# Induction time of a photopolymer film open to air

A free-radical crosslinking resist without a cover sheet takes up oxygen through its top face while exposure consumes the oxygen inside. The induction time $t_\mathrm{ind}$ is defined here as the time at which the oxygen concentration at the substrate first reaches zero. A model with one oxygen site gives it in closed form, with the same threshold and the same fast-exposure limit as the continuous film. A second site adds the alternating signs of the full series.

## Premises and conventions

- The film has thickness $d$. Depth $z$ runs from the open face, $z=0$, to an impermeable substrate, $z=d$.
- $C(z,t)$ is the concentration of dissolved oxygen. The film starts saturated, $C=C_0$, and its open face stays at $C_0$.
- Exposure starts at $t=0$ and makes radicals at the uniform, constant rate $R_i$ per volume. Each radical removes one oxygen molecule, and no other reaction consumes oxygen.
- The diffusion coefficient $D_\mathrm{ox}$ is constant.

Until oxygen first vanishes somewhere,

$$\frac{\partial C}{\partial t}=D_\mathrm{ox}\frac{\partial^2 C}{\partial z^2}-R_i .$$

Use the scaled quantities

$$\zeta=\frac{z}{d},\qquad \theta=\frac{D_\mathrm{ox}t}{d^2},\qquad v=\frac{2D_\mathrm{ox}(C_0-C)}{R_i d^2},\qquad s=\frac{2D_\mathrm{ox}C_0}{R_i d^2}.$$

Here $v$ is the scaled oxygen deficit. It starts at zero and obeys

$$\frac{\partial v}{\partial\theta}=\frac{\partial^2 v}{\partial\zeta^2}+2,\qquad v(0,\theta)=0,\qquad \left.\frac{\partial v}{\partial\zeta}\right|_{\zeta=1}=0 .$$

Oxygen is gone at a given depth when $v=s$ there.

## One site

Let one site at the substrate stand for the lower half of the film, a layer of thickness $d/2$. The upper half is held at $C_0$. The flux over the distance $d$ is $D_\mathrm{ox}(C_0-C)/d$. Division by the layer thickness gives

$$\frac{dC}{dt}=\frac{2D_\mathrm{ox}}{d^2}(C_0-C)-R_i,
\qquad\text{or}\qquad \frac{dv}{d\theta}=2-2v .$$

With $v(0)=0$ the solution is $v=1-e^{-2\theta}$. Setting $v=s$ gives

$$t_1=-\frac{d^2}{2D_\mathrm{ox}}\ln(1-s)=\frac{C_0}{R_i}\,\frac{-\ln(1-s)}{s},\qquad 0<s<1 .$$

Two properties follow.

1. **Threshold.** The deficit stays below 1, so oxygen vanishes in finite time only if $s<1$, that is, if $R_i>2D_\mathrm{ox}C_0/d^2$.
2. **Fast exposure.** As $s\to0$, $-\ln(1-s)/s\to1$, so $t_1/(C_0/R_i)\to1$. Scavenging then empties the site before diffusion can refill it.

## Two sites

Put site 1 at mid-depth, for a layer of thickness $d/2$, and site 2 at the substrate, for a layer of thickness $d/4$. The top quarter stays at $C_0$. Neighbouring points are $d/2$ apart, so the flux balances are

$$\frac{dv_1}{d\theta}=-8v_1+4v_2+2,\qquad
\frac{dv_2}{d\theta}=8v_1-8v_2+2 .$$

The steady values are $v_1=3/4$ and $v_2=1$. The departures from them, $w_1=3/4-v_1$ and $w_2=1-v_2$, obey the same equations without the source. Their modes are $(1,\sqrt2)$ with decay constant $8-4\sqrt2$ and $(1,-\sqrt2)$ with decay constant $8+4\sqrt2$. Matching $w_1=3/4$ and $w_2=1$ at $\theta=0$ gives

$$v_2=1-\left(\frac{3\sqrt2}{8}+\frac12\right)e^{-(8-4\sqrt2)\theta}
+\left(\frac{3\sqrt2}{8}-\frac12\right)e^{-(8+4\sqrt2)\theta}.$$

The coupling terms and the source are positive, so $v_1>0$ for $\theta>0$. The difference $\delta=v_2-v_1$ obeys $d\delta/d\theta=-12\delta+4v_1$ and starts at zero, so it becomes positive: the substrate site empties first. The induction time $t_2$ solves $v_2=s$.

The threshold is again $s=1$. For small $\theta$, $v_2=2\theta-\frac{32}{3}\theta^3+\dots$, so the fast-exposure limit is again $C_0/R_i$. The new feature is the second exponential, whose sign is opposite to that of the first.

## The continuous film

The steady deficit is $2\zeta-\zeta^2$. The departure from it vanishes at the open face and has zero slope at the substrate, so it expands in $\sin(k_n\zeta)$ with $k_n=(2n+1)\pi/2$. Two integrations by parts give the coefficients

$$2\int_0^1(2\zeta-\zeta^2)\sin(k_n\zeta)\,d\zeta=\frac{4}{k_n^3}=\frac{32}{\pi^3(2n+1)^3}.$$

Each mode decays as $e^{-k_n^2\theta}$, and $\sin k_n=(-1)^n$ at the substrate. The condition $v(1,\theta)=s$ therefore reads

$$\boxed{\frac{2D_\mathrm{ox}C_0}{R_id^2}=1-\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\exp\!\left[-\frac{(2n+1)^2\pi^2D_\mathrm{ox}t_\mathrm{ind}}{4d^2}\right]}$$

The first two terms compare with the two-site model as follows.

| Quantity | Two sites | Continuous film |
|---|---:|---:|
| Weight of first exponential | 1.030 | 1.032 |
| Weight of second exponential | −0.0303 | −0.0382 |
| First decay constant in $\theta$ | 2.343 | 2.467 |
| Second decay constant in $\theta$ | 13.66 | 22.21 |

## Why the one-site time is an upper bound

Let $q=-\frac12\,\partial^2v/\partial\zeta^2$. This is the fraction of local scavenging that diffusion makes good, and $\partial v/\partial\theta=2(1-q)$. Differentiating the equation for $v$ with respect to $\theta$ shows that $q$ obeys $\partial q/\partial\theta=\partial^2q/\partial\zeta^2$. It starts at 0 inside the film, equals 1 at the open face and has zero slope at the substrate. By the maximum principle, $0<q<1$ inside the film and at the substrate for $\theta>0$.

**The substrate empties first.** Integrating from the substrate gives

$$\frac{\partial v}{\partial\zeta}=2\int_\zeta^1q(\eta,\theta)\,d\eta>0\qquad(\zeta<1),$$

so the deficit is largest at $\zeta=1$. There it rises steadily, since $q<1$, and it tends to 1. The boxed equation thus has one positive root for $0<s<1$ and none for $s\ge1$.

**The supply is weakest at the substrate.** Extend $q$ evenly about $\zeta=1$ to the interval from 0 to 2. For $0<a<1$, the difference $q(\zeta,\theta)-q(2a-\zeta,\theta)$ obeys the diffusion equation on $0<\zeta<a$. It starts at zero, vanishes at $\zeta=a$ and is not negative at $\zeta=0$. By the maximum principle it is nowhere negative. The choice $a=(1+\zeta)/2$ gives $q(\zeta,\theta)\ge q(1,\theta)$.

**The bound.** Write $y(\theta)=v(1,\theta)$. A second integration over depth gives

$$y=2\int_0^1\zeta\,q(\zeta,\theta)\,d\zeta\ \ge\ q(1,\theta).$$

Hence $dy/d\theta=2-2q(1,\theta)$ lies between $2-2y$ and 2, and integration gives $1-e^{-2\theta}\le y\le2\theta$. At $y=s$ this becomes

$$\frac{C_0}{R_i}\ \le\ t_\mathrm{ind}\ \le\ \frac{C_0}{R_i}\,\frac{-\ln(1-s)}{s}.$$

Both sides approach $C_0/R_i$ as $s\to0$, which proves the fast-exposure limit for the continuous film.

Near the threshold the slowest exponential controls the time. The one-site time then grows as $-\frac12\ln(1-s)$ in units of $d^2/D_\mathrm{ox}$, and the continuous-film time as $-(4/\pi^2)\ln(1-s)$. Their ratio tends to $\pi^2/8$, or 1.234, as $s\to1$.

The induction time in units of $C_0/R_i$ is plotted against $s$ for the continuous film and the two site models; in these scaled quantities no other parameter remains. The three curves meet at the lower bound for small $s$ and climb steeply towards the threshold $s=1$. The two-site curve runs between the continuous film and the one-site upper bound.

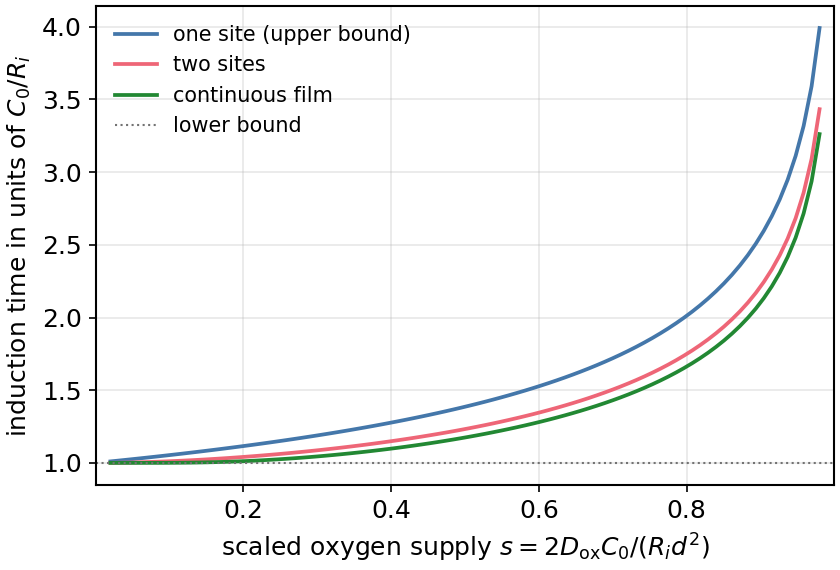

## Numbers for a dry-film model

Take a model dry film with $d=$ 20 µm. Its assumed parameters are $D_\mathrm{ox}=$ 10⁻¹¹ m²/s and $C_0=$ 1 mol/m³. The diffusion time $d^2/D_\mathrm{ox}$ is 40 s, and the threshold rate $2D_\mathrm{ox}C_0/d^2$ is 0.0500 mol/(m³ s). The radical rates in the table are also assumed. The series is summed from $n=0$ to $n=20$.

| $R_i$ in mol/(m³ s) | $s$ | $C_0/R_i$ in s | Continuous film in s | Two sites in s | One site in s |
|---:|---:|---:|---:|---:|---:|
| 0.06 | 0.833 | 16.67 | 29.56 | 31.10 | 35.84 |
| 0.1 | 0.500 | 10.00 | 11.75 | 12.33 | 13.86 |
| 0.25 | 0.200 | 4.000 | 4.048 | 4.164 | 4.463 |
| 1 | 0.0500 | 1.000 | 1.000 | 1.003 | 1.026 |

In every row the two-site time lies between the continuous-film time and the one-site time. At $R_i=$ 0.1 mol/(m³ s) the one-site time exceeds the continuous-film time by 18.0 %, and the two-site time exceeds it by 4.95 %.

The product $R_it_\mathrm{ind}/C_0$ counts the radicals spent per oxygen molecule initially dissolved in the same volume. It is 1.77 in the first row and 1.00 in the last. The excess over 1 pays for oxygen that enters during exposure, so a slow exposure needs a larger radical dose to end the induction period.

At an assumed rate of 0.04 mol/(m³ s), below the threshold, the substrate concentration tends to

$$C(d,\infty)=C_0-\frac{R_id^2}{2D_\mathrm{ox}},$$

which is 0.200 mol/m³. The substrate then keeps its oxygen however long the exposure lasts.

The threshold can also be read as a thickness. At fixed $R_i$, the substrate runs out of oxygen only if $d>\sqrt{2D_\mathrm{ox}C_0/R_i}$. For $R_i=$ 0.1 mol/(m³ s) this thickness is 14.1 µm.

## How to use the result

1. Compute $s=2D_\mathrm{ox}C_0/(R_id^2)$. If $s\ge1$, the substrate never runs out of oxygen under the stated premises.
2. If $s<1$, bracket the induction time between $C_0/R_i$ and the one-site time $t_1$.
3. If the bracket is too wide for the purpose, solve the boxed equation for $t_\mathrm{ind}$ inside it.